\section*{Switching-edge broadening in a gas line: a wrong attempt and its repair}

\subsection*{Premises and data}

A dilute precursor is carried by an ideal gas through a straight circular tube of radius $a$, bore $d=2a$ and length $L$. Temperature $T$ and pressure $p$ are uniform. The flow is steady, laminar and fully developed:
\begin{equation}
v(r)=2u\left(1-\frac{r^2}{a^2}\right),\qquad u=\frac{\dot n RT}{\pi a^2 p},
\label{eq:flow}
\end{equation}
with $u$ the mean speed, $\dot n$ the total molar flow and $R$ the gas constant. The precursor neither reacts nor sticks to the wall, so its concentration obeys
\begin{equation}
\partial_t c+v\,\partial_x c=D\left(\partial_x^2c+\nabla_\perp^2c\right),\qquad \partial_r c\big|_{r=a}=0,
\label{eq:transport}
\end{equation}
where $\nabla_\perp^2=r^{-1}\partial_r\,r\,\partial_r$. At fixed $T$ the molecular diffusivity $D$ is taken proportional to $1/p$. Angle brackets denote means over the cross-section; $\bar c=\langle c\rangle$ and $w=v-u$.

At $t=0$ the inlet concentration is switched from $0$ to $c_0$. The switching edge is $F(t)=\bar c(L,t)/c_0$. Its derivative is the arrival-time distribution, with standard deviation $\sigma_t$. The tube is taken to continue beyond $x=L$, and to be long: the transit time $t_0=L/u$ far exceeds the radial mixing time $\tau$ defined below.

Setting: trimethylgallium in hydrogen, $L=1$ m, $p=1000$ mbar, $T=300$ K, $d=4$ mm, $\dot n=0.0007$ mol/s. The diffusivity at this pressure is an assumed model value, $D=0.4$ cm$^2$/s, so the widths below are those of the model.

\subsection*{The attempt (wrong)}

\textbf{This calculation is wrong, and so is its answer.} Take the mean speed from the bore:
\begin{equation}
u=\frac{4\dot nRT}{\pi d^2p}=1.39\ \mathrm{m/s},\qquad t_0=720\ \mathrm{ms}.
\tag{W1}\label{eq:w1}
\end{equation}
Insert the same tube size in the Taylor--Aris shear term:
\begin{equation}
K_{\mathrm w}=\frac{d^2u^2}{48D}=161\ \mathrm{cm^2/s}\qquad\text{(wrong)}.
\tag{W2}\label{eq:w2}
\end{equation}
Add molecular diffusion and convert to a time width:
\begin{equation}
\sigma_{\mathrm w}=\left[\frac{2L(D+K_{\mathrm w})}{u^3}\right]^{1/2}=110\ \mathrm{ms}\qquad\text{(wrong)}.
\tag{W3}\label{eq:w3}
\end{equation}

\subsection*{The symptom}

The answer has the right dimensions, but it demands more spreading than the velocity profile can supply. A molecule gains or loses ground on the mean flow for as long as it remembers its radial position. Both the spread of speeds and the duration of that memory are bounded.

The spread of speeds follows from \eqref{eq:flow}. With $\rho=r/a$,
\begin{equation}
w=u(1-2\rho^2),\qquad \langle w\rangle=0,\qquad \langle w^2\rangle=\int_0^1 w^2\,2\rho\,d\rho=\frac{u^2}{3}.
\label{eq:spread}
\end{equation}

The memory follows from the radial diffusion modes $\phi_n\propto J_0(j_n\rho)$, normalised to $\langle\phi_n^2\rangle=1$. The wall condition makes $j_n$ the positive zeros of the Bessel function $J_1$. Mode $n$ decays at the rate $j_n^2D/a^2$, and the slowest has $j_1=3.832$ and the lifetime
\begin{equation}
\tau=\frac{a^2}{j_1^2D}=6.81\ \mathrm{ms}.
\label{eq:tau}
\end{equation}
Here $t_0/\tau=106$, so the long-tube premise is met.

Expand $w=\sum_n w_n\phi_n$; the constant mode is absent because $\langle w\rangle=0$. For molecules spread evenly over the section, the autocorrelation of $w$ along a trajectory is
\begin{equation}
C(t)=\sum_n w_n^2\,e^{-j_n^2Dt/a^2},\qquad \sum_n w_n^2=\frac{u^2}{3}.
\label{eq:corr}
\end{equation}
The displacement $\int_0^t w\,dt'$ has variance $2\int_0^t(t-t')C(t')\,dt'$. For $t\gg\tau$ this grows as $2Kt$, which defines the shear dispersion coefficient $K$. No mode outlives $\tau$, hence
\begin{equation}
K=\int_0^\infty C\,dt=\sum_n\frac{w_n^2a^2}{j_n^2D}\le K_{\max}=\frac{u^2\tau}{3}=\frac{a^2u^2}{44.0\,D}.
\label{eq:bound}
\end{equation}

The attempt has $K_{\mathrm w}=a^2u^2/(12D)$. It exceeds the ceiling by the factor $j_1^2/4=3.67$, whatever the flow, bore or diffusivity. In the setting, $K_{\max}=43.8$ cm$^2$/s limits the width to 57.4 ms, against the claimed 110 ms.

\subsection*{The faulty line}

Line \eqref{eq:w2} puts the diameter into a coefficient that belongs to the radius. By \eqref{eq:bound}, $K$ is a sum of squared speeds times mixing times, and each mixing time contains the square of the tube size. Replacing $a$ by $2a$ therefore multiplies $K$ by 4. Line \eqref{eq:w1} is correct, and \eqref{eq:w3} has the correct form but inherits the fault.

\subsection*{The mended derivation}

\paragraph{Dispersion coefficient.} Write $c=\bar c+c'$ with $\langle c'\rangle=0$. The section mean of \eqref{eq:transport} is
\begin{equation}
\partial_t\bar c+u\,\partial_x\bar c+\partial_x\langle wc'\rangle=D\,\partial_x^2\bar c.
\label{eq:mean}
\end{equation}
Subtract this from \eqref{eq:transport}. For $t\gg\tau$ and to first order in the axial gradient, radial diffusion balances the shear: $D\nabla_\perp^2c'=w\,\partial_x\bar c$. Put $c'=b(\rho)\,\partial_x\bar c$, so that
\begin{equation}
\frac1\rho\frac{d}{d\rho}\left(\rho\frac{db}{d\rho}\right)=\frac{ua^2}{D}(1-2\rho^2).
\label{eq:cell}
\end{equation}
The wall lies at $\rho=1$, which fixes the length in this equation as the radius. The solution that is regular on the axis, has zero slope at the wall and has zero mean is
\begin{equation}
b=\frac{ua^2}{D}\left(\frac{\rho^2}{4}-\frac{\rho^4}{8}-\frac1{12}\right).
\label{eq:b}
\end{equation}
The shear flux is $\langle wc'\rangle=-K\,\partial_x\bar c$. With $\langle\rho^{2k}\rangle=1/(k+1)$,
\begin{equation}
K=-\langle wb\rangle=-\frac{a^2u^2}{D}\left(\frac18-\frac5{24}+\frac1{16}\right)=\frac{a^2u^2}{48D}=\frac{d^2u^2}{192D}.
\label{eq:K}
\end{equation}
The radius goes with 48, the diameter with 192. This value lies below the ceiling \eqref{eq:bound}. As a check, projection on the modes gives $w_n^2=64u^2/j_n^4$, and the first three terms of the sum in \eqref{eq:bound} add up to $a^2u^2/(48.04\,D)$.

\paragraph{Arrival time.} Equation \eqref{eq:mean} becomes
\begin{equation}
\partial_t\bar c+u\,\partial_x\bar c=D_{\mathrm{eff}}\,\partial_x^2\bar c,\qquad D_{\mathrm{eff}}=D+K.
\label{eq:oned}
\end{equation}
Laplace-transform in time, with variable $s$, and keep the solution that decays downstream. The transform $G(s)$ of $dF/dt$ satisfies
\begin{equation}
\ln G=\frac{L}{2D_{\mathrm{eff}}}\left(u-\sqrt{u^2+4D_{\mathrm{eff}}s}\right)=-\frac Lu\,s+\frac{LD_{\mathrm{eff}}}{u^3}\,s^2-\dots
\label{eq:laplace}
\end{equation}
The coefficient of $-s$ is the mean arrival time, $t_0$. The coefficient of $s^2/2$ is the variance:
\begin{equation}
\boxed{\sigma_t^2=\frac{2L}{u^3}\left[D+\frac{a^2u^2}{48D}\right]}
\label{eq:variance}
\end{equation}
With $\theta=t/t_0$ and $P=uL/D_{\mathrm{eff}}$, the step solution of \eqref{eq:oned} at $x=L$ is
\begin{equation}
F=\frac12\,\mathrm{erfc}\left[\sqrt{\frac{P}{4\theta}}\,(1-\theta)\right]+\frac{e^{P}}{2}\,\mathrm{erfc}\left[\sqrt{\frac{P}{4\theta}}\,(1+\theta)\right].
\label{eq:edge}
\end{equation}
Define the rise time $t_{\mathrm r}$ as the interval from $F=1/10$ to $F=9/10$.

\paragraph{Pressure.} In terms of the P\'eclet number $\mathrm{Pe}=au/D$,
\begin{equation}
\frac{\sigma_t^2}{t_0^2}=\frac2P=\frac{2a}{L}\left(\frac1{\mathrm{Pe}}+\frac{\mathrm{Pe}}{48}\right).
\label{eq:scaled}
\end{equation}
For a given tube at fixed $\dot n$ and $T$, both $u$ and $D$ vary as $1/p$. Thus $\mathrm{Pe}$, $P$ and $t_0/\tau$ are independent of pressure, while $t_0\propto p$. The whole edge stretches in proportion to $p$, and so do $\sigma_t$ and $t_{\mathrm r}$. This holds in the shear-dominated regime $\mathrm{Pe}^2\gg48$, where $\sigma_t^2\simeq La^2/(24Du)$, and equally where axial diffusion contributes. The wrong width also varies as $p$, so a check of the pressure exponent cannot expose the slip.

The relative width $\sigma_t/t_0$ from \eqref{eq:scaled} is plotted against $\mathrm{Pe}$ at fixed $L/a=500$, together with the widths from axial diffusion alone and shear alone, and with the wrong result \eqref{eq:w3}. The mended width is smallest at $\mathrm{Pe}=6.93$, where the two contributions are equal. The wrong curve merges with it where axial diffusion dominates, but lies almost twice as high on the shear side, where the setting stays at $\mathrm{Pe}=69.5$ whatever the pressure.

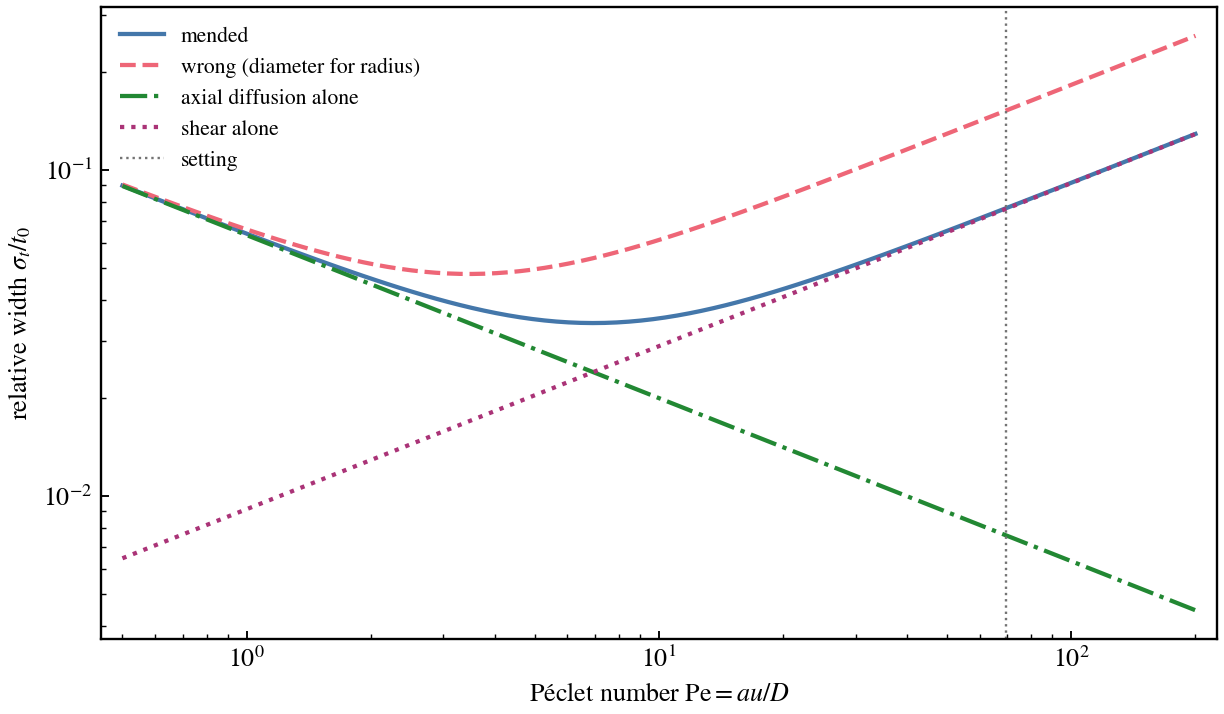

\subsection*{Size of the error}

Dividing \eqref{eq:w3} by the square root of \eqref{eq:variance} gives
\begin{equation}
\frac{\sigma_{\mathrm w}}{\sigma_t}=\left(\frac{1+\mathrm{Pe}^2/12}{1+\mathrm{Pe}^2/48}\right)^{1/2}.
\label{eq:ratio}
\end{equation}
The ratio rises from 1 at small $\mathrm{Pe}$ towards 2 at large $\mathrm{Pe}$. The setting has $\mathrm{Pe}=69.5$ and $K/D=101$, so shear dominates. In the table the wrong rise time comes from \eqref{eq:edge} with $K_{\mathrm w}$ in place of $K$; the last row has the same molar flow and temperature at a lower pressure.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Wrong & Mended & Ratio\\
\hline
$K$ at 1000 mbar (cm$^2$/s) & 161 & 40.2 & 4\\
$\sigma_t$ at 1000 mbar (ms) & 110 & 55.0 & 1.99\\
$t_{\mathrm r}$ at 1000 mbar (ms) & 278 & 141 & 1.98\\
$\sigma_t$ at 100 mbar (ms) & 11.0 & 5.50 & 1.99\\
\hline
\end{tabular}
\end{center}

At 1000 mbar the slip leaves the mean delay of 720 ms unchanged. It overstates the width of the trimethylgallium edge by 54.6 ms, or 99\,\%, and the rise time by 138 ms.